# Octopole of a tetrahedral molecule: one constant, two frames

## Setup and conventions

A model of the process-gas molecule SiCl₄ has five point charges in vacuum. Four charges $q$ sit at distance $d$ from the centre, at the corners of a regular tetrahedron, and a charge $-4q$ sits at the centre. The assumed parameters are $q=$ −0.2 $e$, with $e$ the elementary charge, and $d=$ 2.0 Å.

The origin is at the centre. The **cube axes** $x,y,z$ are chosen so that the outer charges lie at

$$\frac{d}{\sqrt3}(1,1,1),\quad \frac{d}{\sqrt3}(1,-1,-1),\quad \frac{d}{\sqrt3}(-1,1,-1),\quad \frac{d}{\sqrt3}(-1,-1,1).$$

The field point is $\mathbf R=(X,Y,Z)$, with $R=|\mathbf R|>d$. The octopole is the traceless tensor

$$\Omega_{\alpha\beta\gamma}=\frac12\sum q_a\left[5r_\alpha r_\beta r_\gamma-r^2\left(r_\alpha\delta_{\beta\gamma}+r_\beta\delta_{\gamma\alpha}+r_\gamma\delta_{\alpha\beta}\right)\right],$$

where the sum runs over all charges $q_a$ and $\mathbf r$ is the position of each. The symbol $\Omega$ without indices means $\Omega_{xyz}$ in the cube axes.

For $r<R$ the Legendre expansion reads

$$\frac{1}{|\mathbf R-\mathbf r|}=\sum_{l=0}^{\infty}\frac{r^l}{R^{l+1}}P_l(\cos\gamma),\qquad \cos\gamma=\frac{\mathbf r\cdot\mathbf R}{rR}.$$

With $P_3(c)=(5c^3-3c)/2$, its $l=3$ term gives the octopole potential, with repeated indices summed:

$$4\pi\varepsilon_0\,\phi_3=\frac{\Omega_{\alpha\beta\gamma}R_\alpha R_\beta R_\gamma}{R^7}.\tag{1}$$

For a unit vector $\mathbf n$, the component with all three indices along $\mathbf n$ is therefore

$$\Omega_{nnn}=\sum q_a r^3P_3(\cos\theta),\tag{2}$$

where $\theta$ is the angle between $\mathbf r$ and $\mathbf n$.

## A wrong attempt

**The following attempt is wrong, and so is its final answer.** Read it with one question in mind: which line changes the meaning of a symbol?

> **Wrong, line 1.** Put an axis $z'$ along a threefold axis, from the centre to one outer charge. That charge has $\cos\theta=1$, and the other three have $\cos\theta=-1/3$.
>
> **Wrong, line 2.** Since $P_3(-1/3)=11/27$, equation (2) gives
> $$\Omega_{z'z'z'}=qd^3\left(1+3\cdot\frac{11}{27}\right)=\frac{20}{9}\,qd^3.$$
>
> **Wrong, line 3.** A tetrahedral molecule has a single independent octopole constant, so
> $$\Omega=\Omega_{z'z'z'}=\frac{20}{9}\,qd^3.$$
>
> **Wrong, line 4.** The potential in the cube axes is $6\Omega XYZ/R^7$, hence
> $$4\pi\varepsilon_0\,\phi_3=\frac{40}{3}\,\frac{qd^3\,XYZ}{R^7}.$$

## The symptom

Put the field point on the threefold axis used in line 1. In the cube axes this means $X=Y=Z=R/\sqrt3$.

**Pause and predict.** The attempt contains two routes to the potential at this point. What does each one give?

The first route uses line 2. On the axis, equation (1) reduces to $\Omega_{z'z'z'}/R^4$, so

$$4\pi\varepsilon_0\,\phi_3=\frac{20}{9}\,\frac{qd^3}{R^4}.$$

The second route uses line 4. There $XYZ=R^3/(3\sqrt3)$, so

$$4\pi\varepsilon_0\,\phi_3=\frac{40}{9\sqrt3}\,\frac{qd^3}{R^4}.$$

The second result is $2/\sqrt3$ times the first. One charge distribution has one octopole potential at one point, so the attempt contradicts itself.

## The faulty line

**Pause and predict.** Lines 1 and 2 evaluate equation (2) directly. Which later line fails, and what should replace it?

Line 3 fails. Its opening clause is true: one number fixes the whole tensor. It does not follow that every component equals that number. The components $\Omega_{xyz}$ and $\Omega_{z'z'z'}$ belong to different axes and different index patterns, and a rotation of the tensor connects them.

Take $\mathbf n=(1,1,1)/\sqrt3$, the direction of $z'$. As derived below, the nonzero cube-axis components are $\Omega_{xyz}$ and its index permutations, six equal entries in all. Therefore

$$\Omega_{z'z'z'}=n_\alpha n_\beta n_\gamma\Omega_{\alpha\beta\gamma}=6\,n_xn_yn_z\,\Omega=\frac{2}{\sqrt3}\,\Omega.\tag{3}$$

The replacement for line 3 is

$$\Omega=\frac{\sqrt3}{2}\,\Omega_{z'z'z'}.$$

The direction of the axis matters too. Reversing $\mathbf n$ reverses the sign of $\Omega_{nnn}$, so equation (3) holds for an axis that points from the centre to an outer charge in the chosen cube axes.

## The mended derivation

### Step 1: find the surviving components

The group $T_d$ contains twofold rotations about $x$, $y$ and $z$. The rotation about $z$ changes the signs of $x$ and $y$.

**Pause and predict.** Let a component carry $n_x$ indices $x$, $n_y$ indices $y$ and $n_z$ indices $z$. Which triples survive all three rotations?

The rotation about $z$ multiplies the component by $(-1)^{n_x+n_y}$. A nonzero component needs this factor to be $+1$, and the other two rotations impose the same condition on $n_y+n_z$ and $n_z+n_x$. Hence $n_x,n_y,n_z$ are all even or all odd. Their sum is 3, which leaves $n_x=n_y=n_z=1$.

The independent component is $\Omega_{xyz}$. In particular, $\Omega_{zzz}=0$ in the cube axes, although $\Omega_{z'z'z'}$ along the threefold axis is nonzero.

The same parity rule removes the dipole, whose index count is 1. For the quadrupole it leaves the $xx$, $yy$ and $zz$ components. A threefold rotation makes these equal, and zero trace then makes them vanish. The total charge of the model is $4q-4q=0$, so the octopole is its first nonzero multipole.

### Step 2: evaluate the component

For three different indices every Kronecker delta in the definition is zero. What remains is

$$\Omega=\Omega_{xyz}=\frac52\sum q_a\,xyz.\tag{4}$$

**Pause and predict.** Do the four outer charges reinforce or cancel one another in this sum?

Each outer position has either no negative coordinate or two. Every product $xyz$ is therefore $+d^3/(3\sqrt3)$, and the four terms reinforce one another. The central charge contributes zero. The result is

$$\boxed{\Omega=\frac52\cdot4q\cdot\frac{d^3}{3\sqrt3}=\frac{10\,qd^3}{3\sqrt3}}\tag{5}$$

Equation (3) turns this into $\Omega_{z'z'z'}=20qd^3/9$, in agreement with line 2 of the attempt. The axial number was right; its name in line 3 was wrong.

### Step 3: build the potential

**Pause and predict.** How many terms of the triple sum in equation (1) are nonzero?

The indices $x,y,z$ can be ordered in $3!=6$ ways, and each ordering contributes $\Omega XYZ$. Thus

$$\boxed{4\pi\varepsilon_0\,\phi_3=\frac{6\,\Omega\,XYZ}{R^7}=\frac{20}{\sqrt3}\,\frac{qd^3\,XYZ}{R^7}}\tag{6}$$

This octopole term vanishes on the planes $X=0$, $Y=0$ and $Z=0$. On the threefold axis it gives $20qd^3/(9R^4)$, the same as the direct axial route. The contradiction is gone.

### Step 4: translate to a spherical component

Use real regular harmonics normalised as $r^l\sqrt{4\pi/(2l+1)}$ times a normalised real spherical harmonic. The $l=3$ function that varies as $\sin2\varphi$, with $\varphi$ the azimuth about the cube axis $z$, is $\sqrt{15}\,xyz$. Its moment is

$$Q_{32s}=\sqrt{15}\sum q_a\,xyz.$$

Equation (4) gives $\sum q_a\,xyz=2\Omega/5$, so

$$Q_{32s}=\frac{2\sqrt{15}}{5}\,\Omega=2\sqrt{\frac35}\,\Omega.$$

In this convention the potential is $Q_{32s}\sqrt{15}\,XYZ/R^7$. Since $2\sqrt{3/5}\,\sqrt{15}=6$, it reproduces equation (6).

## The size of the error

**Pause and predict.** Does the relative error in $\Omega$ depend on $q$ or $d$?

Both values of $\Omega$ are proportional to $qd^3$, which cancels in their ratio:

$$\frac{\Omega_{\text{wrong}}}{\Omega}=\frac{20/9}{10/(3\sqrt3)}=\frac{2}{\sqrt3}.$$

The slip makes the magnitude too large by 15.5 percent. The potentials below refer to a field point at $R=$ 10 Å on the threefold axis, on the side of the outer charge.

| Quantity in the SiCl₄ model | Wrong attempt | Mended derivation |
|---|---:|---:|
| $\Omega$ in $e$ Å³ | −3.556 | −3.079 |
| $\phi_3$ in mV | −5.912 | −5.120 |

### A test with the five charges themselves

The full potential on the axis also contains multipoles above the octopole. Let $\phi(R)$ be its value on the side of the outer charge and $\phi(-R)$ its value at the same distance on the opposite side.

**Pause and predict.** Which orders $l$ survive in $D=[\phi(R)-\phi(-R)]/2$?

Reversing the field direction multiplies the term of order $l$ by $(-1)^l$, so the odd orders survive. On the axis their strengths are proportional to $1+3P_l(-1/3)$. This is zero for $l=1$, and also for $l=5$ because $P_5(-1/3)=-1/3$. After the octopole, the next possible term has $l=7$ and is smaller in order by $(d/R)^4$.

Coulomb's law for the five charges gives

$$D=\frac{q}{8\pi\varepsilon_0}\left[\frac1{R-d}-\frac1{R+d}+\frac3{\sqrt{R^2+d^2+2Rd/3}}-\frac3{\sqrt{R^2+d^2-2Rd/3}}\right].$$

The central charge cancels from this difference. At the chosen distance, $D=$ −5.126 mV. The mended value of $\phi_3$ misses $D$ by less than one hundredth of the amount by which the wrong value misses it.

The mended and the wrong $\phi_3$ are each compared with the five-charge result $D$ through the ratio $\phi_3/D$, plotted against the distance $R$ along the threefold axis at fixed $d=$ 2.0 Å; the charge $q$ cancels. As $R$ grows, the mended ratio approaches 1, while the wrong one levels off at $2/\sqrt3$, about 1.15. Going farther out therefore removes the effect of the higher multipoles but not the slip in line 3.

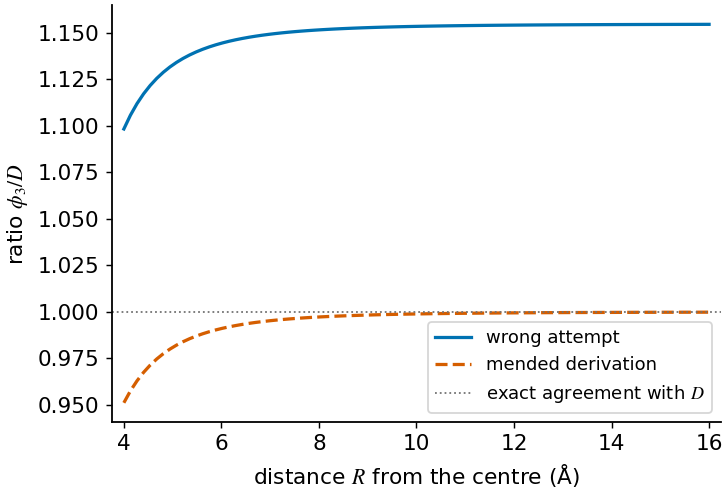

### What happens in an interaction energy

**Pause and predict.** Two such molecules interact through their octopoles, and the slip is made for both. What factor enters the energy?

At fixed separation and orientations, the octopole–octopole energy is proportional to the product of the two constants. The factor is $(2/\sqrt3)^2=4/3$, so the magnitude of a nonzero energy comes out one third too large.